# Appendix: Peak composition of a buried silicon-germanium layer during interdiffusion

## Premises and conventions

The coordinate $z$ runs along the growth direction and has its origin at the centre of the layer. The germanium fraction $x(z,t)$ is the number of germanium atoms divided by the number of lattice sites. The derivation rests on four premises.

1. Composition varies along $z$ alone, and the silicon extends to $z\to\pm\infty$.
2. The number $N$ of lattice sites per volume is uniform and constant, and every site holds a silicon or a germanium atom.
3. The germanium flux relative to the lattice sites is $J=-ND\,\partial x/\partial z$. The interdiffusivity $D>0$ does not depend on composition, strain or position. It may depend on time through the temperature.
4. At $t=0$ the layer has sharp interfaces:

$$
x(z,0)=\begin{cases}x_0, & |z|<w/2,\\ 0, & |z|>w/2.\end{cases}
$$

The error function is defined by

$$
\operatorname{erf}(a)=\frac{2}{\sqrt\pi}\int_0^a e^{-u^2}\,du .
$$

## Diffusion equation and accumulated diffusion

Conservation of germanium reads $N\,\partial x/\partial t=-\partial J/\partial z$. Inserting the flux and using the uniformity of $N$ and $D$ gives

$$
\frac{\partial x}{\partial t}=D(t)\,\frac{\partial^2x}{\partial z^2}.
$$

Define the accumulated diffusion

$$
\theta(t)=\int_0^t D(t')\,dt' ,
$$

which has the dimension of an area. Since $d\theta/dt=D(t)>0$, $\theta$ grows steadily with time and can replace it as the variable. The chain rule gives $\partial x/\partial t=D\,\partial x/\partial\theta$, and division by $D$ leaves

$$
\frac{\partial x}{\partial\theta}=\frac{\partial^2x}{\partial z^2}. \tag{1}
$$

For an interdiffusivity that is also constant in time, $\theta=Dt$.

## Solution for the composition profile

The solution is sought among profiles that are integrable over $z$ and vanish, together with their slope, at $z\to\pm\infty$. Define the Fourier transform

$$
X(q,\theta)=\int_{-\infty}^{\infty}x(z,\theta)\,e^{-iqz}\,dz .
$$

Two integrations by parts, whose boundary terms vanish, turn $\partial^2x/\partial z^2$ into $-q^2X$. Equation (1) becomes $\partial X/\partial\theta=-q^2X$, so that

$$
X(q,\theta)=X(q,0)\,e^{-q^2\theta}.
$$

The inverse transform of the factor $e^{-q^2\theta}$ is

$$
G(z,\theta)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{iqz-q^2\theta}\,dq
=\frac{e^{-z^2/(4\theta)}}{\sqrt{4\pi\theta}} .
$$

This follows by completing the square in $q$ and using the Gaussian integral $\int_{-\infty}^{\infty}e^{-q^2\theta}\,dq=\sqrt{\pi/\theta}$. By the convolution theorem, a product of transforms corresponds to a convolution of the functions. The initial profile restricts the integration to the layer:

$$
x(z,\theta)=x_0\int_{-w/2}^{w/2}\frac{e^{-(z-z')^2/(4\theta)}}{\sqrt{4\pi\theta}}\,dz' .
$$

Substitute $u=(z'-z)/(2\sqrt\theta)$, for which $dz'=2\sqrt\theta\,du$:

$$
x(z,\theta)=\frac{x_0}{\sqrt\pi}\int_{-(w/2+z)/(2\sqrt\theta)}^{(w/2-z)/(2\sqrt\theta)}e^{-u^2}\,du .
$$

Splitting the integral at $u=0$ and using that $\operatorname{erf}$ is odd gives

$$
x(z,\theta)=\frac{x_0}{2}\left[\operatorname{erf}\!\left(\frac{w/2-z}{2\sqrt\theta}\right)+\operatorname{erf}\!\left(\frac{w/2+z}{2\sqrt\theta}\right)\right]. \tag{2}
$$

The initial condition is recovered as $\theta\to0$. For $|z|<w/2$ both arguments tend to $+\infty$, and the bracket tends to 2. For $|z|>w/2$ the arguments tend to infinities of opposite sign, and the bracket tends to 0.

## Position of the maximum

Differentiating (2) with respect to $z$ gives

$$
\frac{\partial x}{\partial z}=\frac{x_0}{\sqrt{4\pi\theta}}\left[e^{-(z+w/2)^2/(4\theta)}-e^{-(z-w/2)^2/(4\theta)}\right].
$$

With $(z\pm w/2)^2=z^2+w^2/4\pm zw$, the common factor can be taken out:

$$
\frac{\partial x}{\partial z}=-\frac{x_0}{\sqrt{\pi\theta}}\,
\exp\!\left(-\frac{z^2+w^2/4}{4\theta}\right)\sinh\!\left(\frac{zw}{4\theta}\right).
$$

The hyperbolic sine has the sign of $z$. The composition therefore rises for $z<0$ and falls for $z>0$, and its single maximum lies at $z=0$ for every $\theta>0$.

## Peak composition

At $z=0$ the two terms of (2) are equal. The peak composition is

$$
\boxed{\,x_\mathrm p=x_0\operatorname{erf}\!\left(\frac{w}{4\sqrt\theta}\right)\,},\qquad \theta=\int_0^tD(t')\,dt'. \tag{3}
$$

For constant $D$ this is $x_\mathrm p=x_0\operatorname{erf}\!\big(w/(4\sqrt{Dt})\big)$. The argument decreases as $\theta$ grows, and $\operatorname{erf}$ increases with its argument. Hence $x_\mathrm p$ falls steadily from $x_0$ and stays below $x_0$ for every $\theta>0$.

## Long-time limit

Let $a=w/(4\sqrt\theta)$. For real $u$, $1-u^2\le e^{-u^2}\le1$. Integration from 0 to $a$ and multiplication by $2/\sqrt\pi$ give

$$
\frac{2a}{\sqrt\pi}\left(1-\frac{a^2}{3}\right)\le\operatorname{erf}(a)\le\frac{2a}{\sqrt\pi}.
$$

Since $2a/\sqrt\pi=w/\sqrt{4\pi\theta}$ and $a^2/3=w^2/(48\theta)$, the peak composition obeys

$$
\frac{x_0w}{\sqrt{4\pi\theta}}\left(1-\frac{w^2}{48\theta}\right)\le x_\mathrm p\le\frac{x_0w}{\sqrt{4\pi\theta}}. \tag{4}
$$

The bracket tends to 1 as $\theta\to\infty$, which proves

$$
x_\mathrm p\sim\frac{x_0w}{\sqrt{4\pi\theta}},
\qquad\text{or}\qquad
x_\mathrm p\sim\frac{x_0w}{\sqrt{4\pi Dt}}\quad\text{for constant }D.
$$

In this limit the initial layer enters through the product $x_0w$ alone. That product is conserved, because $X(0,\theta)=X(0,0)$ states that $\int x\,dz=x_0w$ at all times.

The limiting expression equals $x_0$ at $\theta=w^2/(4\pi)$ and exceeds $x_0$ for smaller $\theta$. There it lies above the initial composition, which (3) never exceeds.

## Accumulated diffusion in a temperature spike

Let the temperature rise linearly to a peak $T_\mathrm p$ and fall at the same rate $r$. With $s$ the time measured from the peak,

$$
T(s)=T_\mathrm p-r|s|,\qquad |s|\le s_\mathrm m,\qquad rs_\mathrm m<T_\mathrm p .
$$

Diffusion outside this interval is set to zero. The interdiffusivity is taken to follow an Arrhenius law with activation energy $E$ and value $D_\mathrm p$ at the peak:

$$
D(T)=D_\mathrm p\exp\!\left[-\frac{E}{k_\mathrm B}\left(\frac1T-\frac1{T_\mathrm p}\right)\right].
$$

Define $\gamma=E/(k_\mathrm BT_\mathrm p)$, $\rho=rs_\mathrm m/T_\mathrm p$ and $v=|s|/s_\mathrm m$. Then $T=T_\mathrm p(1-\rho v)$, and the exponent becomes

$$
-\gamma\left(\frac1{1-\rho v}-1\right)=-\frac{\gamma\rho v}{1-\rho v}.
$$

The heating and cooling halves contribute equally, so

$$
\theta=2D_\mathrm ps_\mathrm m\int_0^1\exp\!\left(-\frac{\gamma\rho v}{1-\rho v}\right)dv. \tag{5}
$$

## Numerical illustration

Consider a model SiGe layer of width $w=$ 15 nm and initial germanium fraction $x_0=$ 0.4 in silicon. The spike peaks at 1300 K. Its duration of 1 s is defined as the time spent within 50 K of the peak, which fixes the ramp rate at $r=$ 100 K/s. Each ramp lasts $s_\mathrm m=$ 4 s and connects the peak with 900 K.

The interdiffusivity at the peak is assumed to be $D_\mathrm p=$ 2 × 10⁻¹³ cm²/s, and the activation energy is assumed to be $E=$ 4 eV. The results below are those of this model.

- The reduced parameters are $\gamma=$ 35.7 and $\rho=$ 0.308.
- The integral in (5) equals 0.0863, so $\theta=$ 13.8 nm². The same $\theta$ would accumulate in 0.690 s at the peak temperature.
- The argument of the error function is $w/(4\sqrt\theta)=$ 1.01.
- Equation (3) gives $x_\mathrm p/x_0=$ 0.846, and the peak germanium fraction after the spike is $x_\mathrm p=$ 0.339.

The long-time expression would give 0.455, which is above the initial fraction. The cause is that $\theta$ is smaller than $w^2/(4\pi)=$ 17.9 nm². For this spike the peak composition therefore has to be taken from the error function in (3).

How far must interdiffusion proceed before the long-time expression can replace the error function? The plot shows both against $\theta$ for $w=$ 15 nm and $x_0=$ 0.4. The long-time expression lies 35 % above the error-function result at the $\theta$ of this spike, but only 2.1 % above it at $\theta=w^2$.

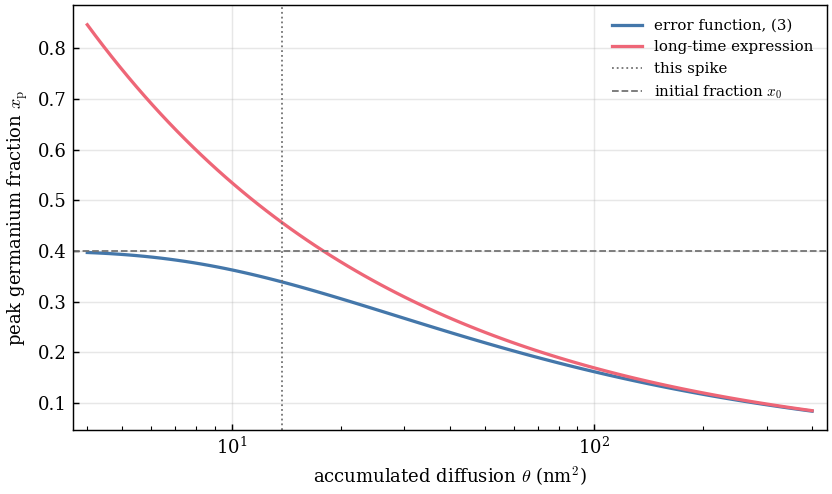

